# The illuminated diode equation from two sites

**Student:** The illuminated diode equation subtracts a dark current from the short-circuit current. But forward bias fills the base with electrons, so more of them recombine. Why should the photocurrent survive unchanged?

**Lecturer:** Let's solve a p-type Si cell at 300 K with $J_{sc}=$ 40 mA/cm² and $J_0=$ 10⁻¹³ A/cm². Model its base as two sites: site 1 beside the depletion region, site 2 behind it. Their excess electron densities are $n_1$ and $n_2$. Neighbours exchange electrons with velocity $s$. Per unit area and time, site $i$ loses $rn_i$ electrons by recombination and gains $g_i$ from light. Nothing is generated or recombines elsewhere, the rear passes no electrons, and there is no series resistance. None of $s$, $r$, $g_i$ depends on voltage.

**Student:** Then where does the voltage enter?

**Lecturer:** At the depletion edge. Forward bias is $V>0$, and photocurrent leaving the cell is $J>0$. Flat quasi-Fermi levels across the depletion region, split by $qV$, multiply the equilibrium product of electron and hole densities by $e^{qV/kT}$ in Boltzmann statistics. In low injection the hole density stays at the acceptor density $N_A$, so the excess electron density at the edge is

$$u=n_{p0}\left(e^{qV/kT}-1\right),$$

with $n_{p0}$ the equilibrium electron density. The steady state obeys

$$s(u-n_1)+s(n_2-n_1)-rn_1+g_1=0,$$
$$s(n_1-n_2)-rn_2+g_2=0,$$

and the current is $J=qs(n_1-u)$.

**Student:** Light and voltage are both in there. Don't they mix?

**Lecturer:** Solve and look. With $\Delta=s^2+3sr+r^2$,

$$n_1=\frac{(s+r)(g_1+su)+sg_2}{\Delta}.$$

Inserting this into $J$ and using $\Delta-s(s+r)=r(2s+r)$ gives

$$J=\underbrace{qs\,\frac{(s+r)g_1+sg_2}{\Delta}}_{J_{sc}}-\underbrace{qn_{p0}\,\frac{sr(2s+r)}{\Delta}}_{J_0}\left(e^{qV/kT}-1\right).$$

The first term contains no voltage, the second no light.

**Student:** And my extra recombination?

**Lecturer:** It is there, but it belongs to the dark term. Each density is a short-circuit part plus a dark part, $n_i=n_i^L+n_i^D$. Recombination is linear, so light adds $r(n_1^L+n_2^L)$ to it at every voltage.

**Student:** I'd like to see numbers.

**Lecturer:** Assume $s=$ 3000 cm/s, $r=$ 300 cm/s, $N_A=$ 10¹⁷ cm⁻³ and equal generation, $g_1=g_2=g$. Then

$$J_{sc}=qg\,\frac{s(2s+r)}{\Delta}.$$

The given currents fix $g=$ 1.56 × 10¹⁷ cm⁻² s⁻¹ and $n_{p0}=$ 1300 cm⁻³ in this model.

| $V$ (V) | dark $n_1$ (10¹³ cm⁻³) | lit $n_1$ (10¹³ cm⁻³) | dark $J$ (mA/cm²) | lit $J$ (mA/cm²) |
|---|---|---|---|---|
| 0 | 0 | 8.32 | 0 | 40.00 |
| 0.600 | 1.31 | 9.63 | -1.20 | 38.80 |
| 0.650 | 9.05 | 17.38 | -8.31 | 31.69 |
| 0.691 | 43.59 | 51.91 | -40.00 | 0 |

Up to rounding, light adds the same density and the same current in every row.

Light adds the same current between the rows too, as the lit $J$, the dark $J$ and their difference show when plotted against $V$ at 300 K, with equal generation, $s=$ 3000 cm/s, $r=$ 300 cm/s and the given $J_{sc}$ and $J_0$. Both currents bend down together at high forward bias, while their difference stays level at 40 mA/cm².

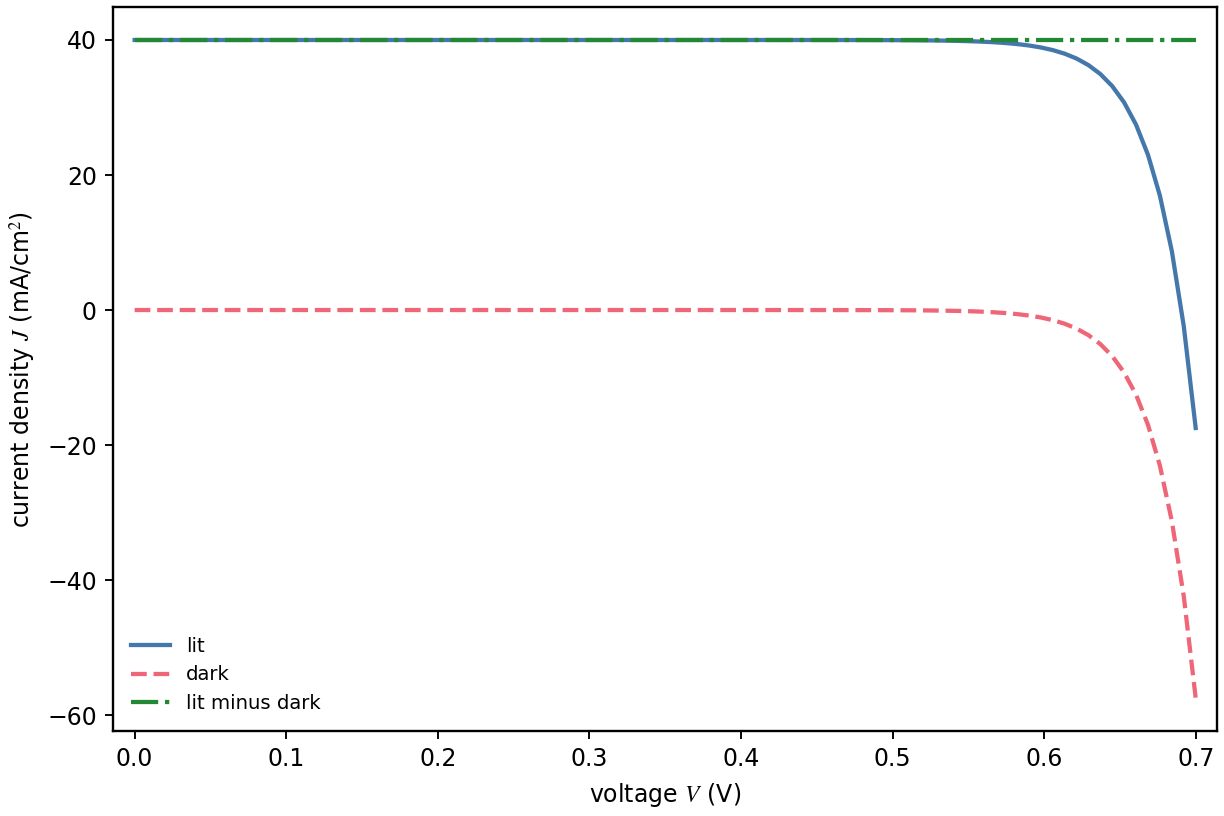

**Student:** The last row is open circuit?

**Lecturer:** Yes. Setting $J=0$ gives

$$V_{oc}=\frac{kT}{q}\ln\left(\frac{J_{sc}}{J_0}+1\right),$$

which is 0.6906 V. With equal generation, both sites and the edge then hold the excess $g/r$.

**Student:** Is that still low injection?

**Lecturer:** Here $g/r$ is 0.52 % of $N_A$. Both densities grow with $u$, so no excess is larger between short and open circuit.

**Student:** Suppose recombination had a further term $bn_i^2$, with $b>0$.

**Lecturer:** Then adding the two solutions fails, because

$$b(n_i^L+n_i^D)^2-b(n_i^L)^2-b(n_i^D)^2=2bn_i^Ln_i^D.$$

This cross term depends on both light and voltage.

**Student:** Two sites are still a toy. What about a continuous base?

**Lecturer:** Let $x$ run from the depletion edge at 0 to the rear at $W$. For constant diffusivity $D$ and lifetime $\tau$, no electric field, and generation rate $G(x)$ per volume, the excess density $n(x)$ obeys

$$Dn''-\frac{n}{\tau}+G=0,\qquad n(0)=u,\qquad n'(W)=0.$$

Write $n=n^L+uf$. Here $n^L$ carries the light and vanishes at the edge, while $f$ solves the equation without light and has $f(0)=1$. Since $J=qDn'(0)$, the diode equation returns with

$$J_{sc}=qD\,(n^L)'(0),\qquad J_0=-qDn_{p0}f'(0).$$

With $L=\sqrt{D\tau}$,

$$f=\frac{\cosh[(W-x)/L]}{\cosh(W/L)},\qquad J_0=\frac{qDn_{p0}}{L}\tanh\frac WL.$$

**Student:** So does the toy get the same $J_0$?

**Lecturer:** Not the same value. For sites of thickness $d$, match $W=2d$, $s=D/d$, $r=d/\tau$ and $G=g/d$. At the same $n_{p0}$, the continuous $J_0$ is 1.10 times the two-site one; this ratio tends to 1 as $r/s\to0$. For uniform $G$, $n^L=G\tau(1-f)$, so

$$\frac{J_{sc}}{J_0}=\frac{G\tau}{n_{p0}}=\frac{g}{rn_{p0}}.$$

That is the two-site ratio. Refining the base rescales both currents by the same factor and leaves $V_{oc}$ unchanged.